An electron held by a donor atom in silicon can share itself among six valleys: low-energy states of motion, one pair along each crystal axis. Straining the crystal along z moves the z pair relative to the other four by an energy $D_s$. Suppose you may keep only one fixed recipe: the z pair, the other four, or all six equally. Which should you choose?

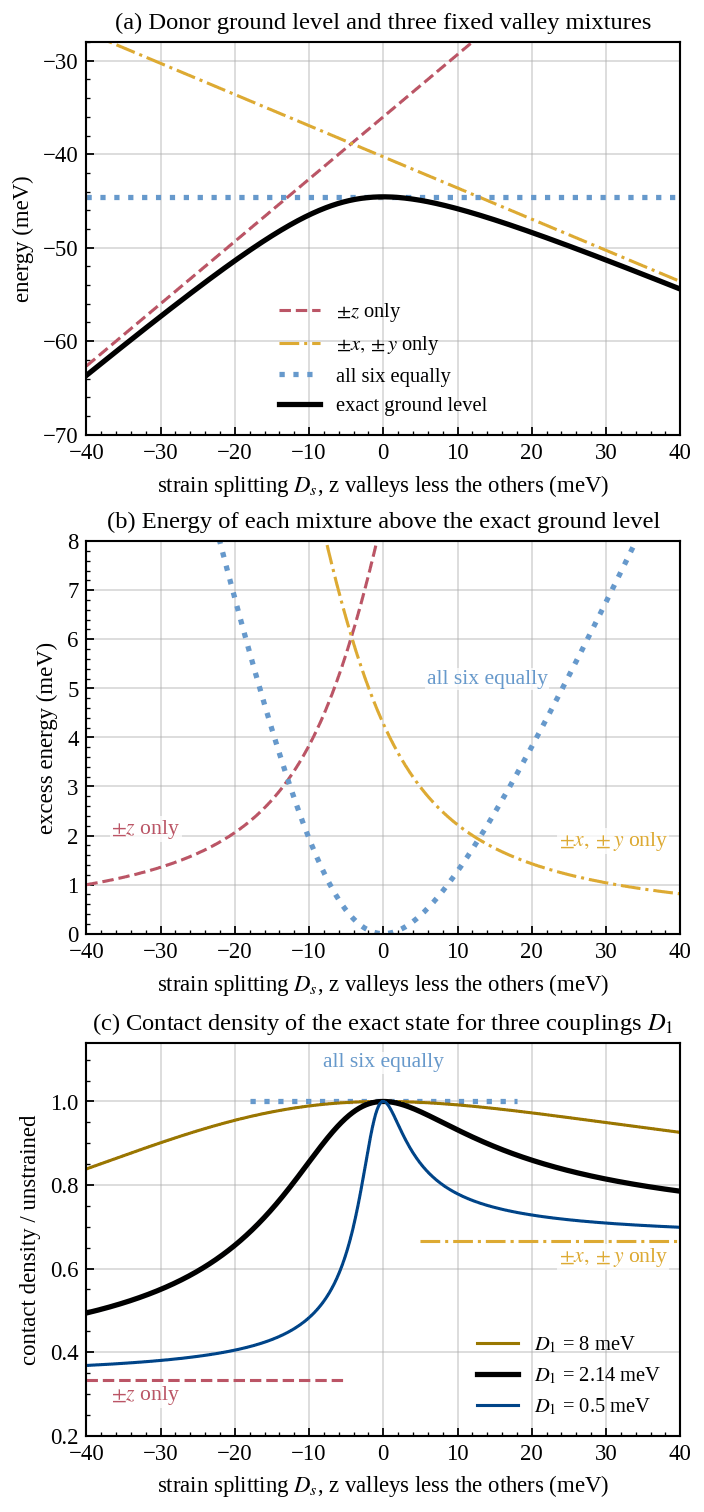

In (b), the lowest curve wins. Equal sharing rules the middle, and its crossings with the other two curves tell you when to switch. Compare their heights: one handover costs about 1.6 times as much energy as the other.

Now go to the left edge. The z-pair recipe misses the energy by only about 1 meV. But follow the thick black curve in (c), which shows the electron's density at the donor nucleus divided by its unstrained value, in a model that keeps each valley's orbit unchanged. The curve ends near 0.49; the recipe gives 1/3, losing about a third of the true value.

The missing four valleys hold under 3% of the electron there. At the nucleus, however, their waves add to those of the z pair before the sum is squared, so even a small share counts. The best recipe for energy can still be a poor one for what the nucleus feels.

A run of the calculation behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
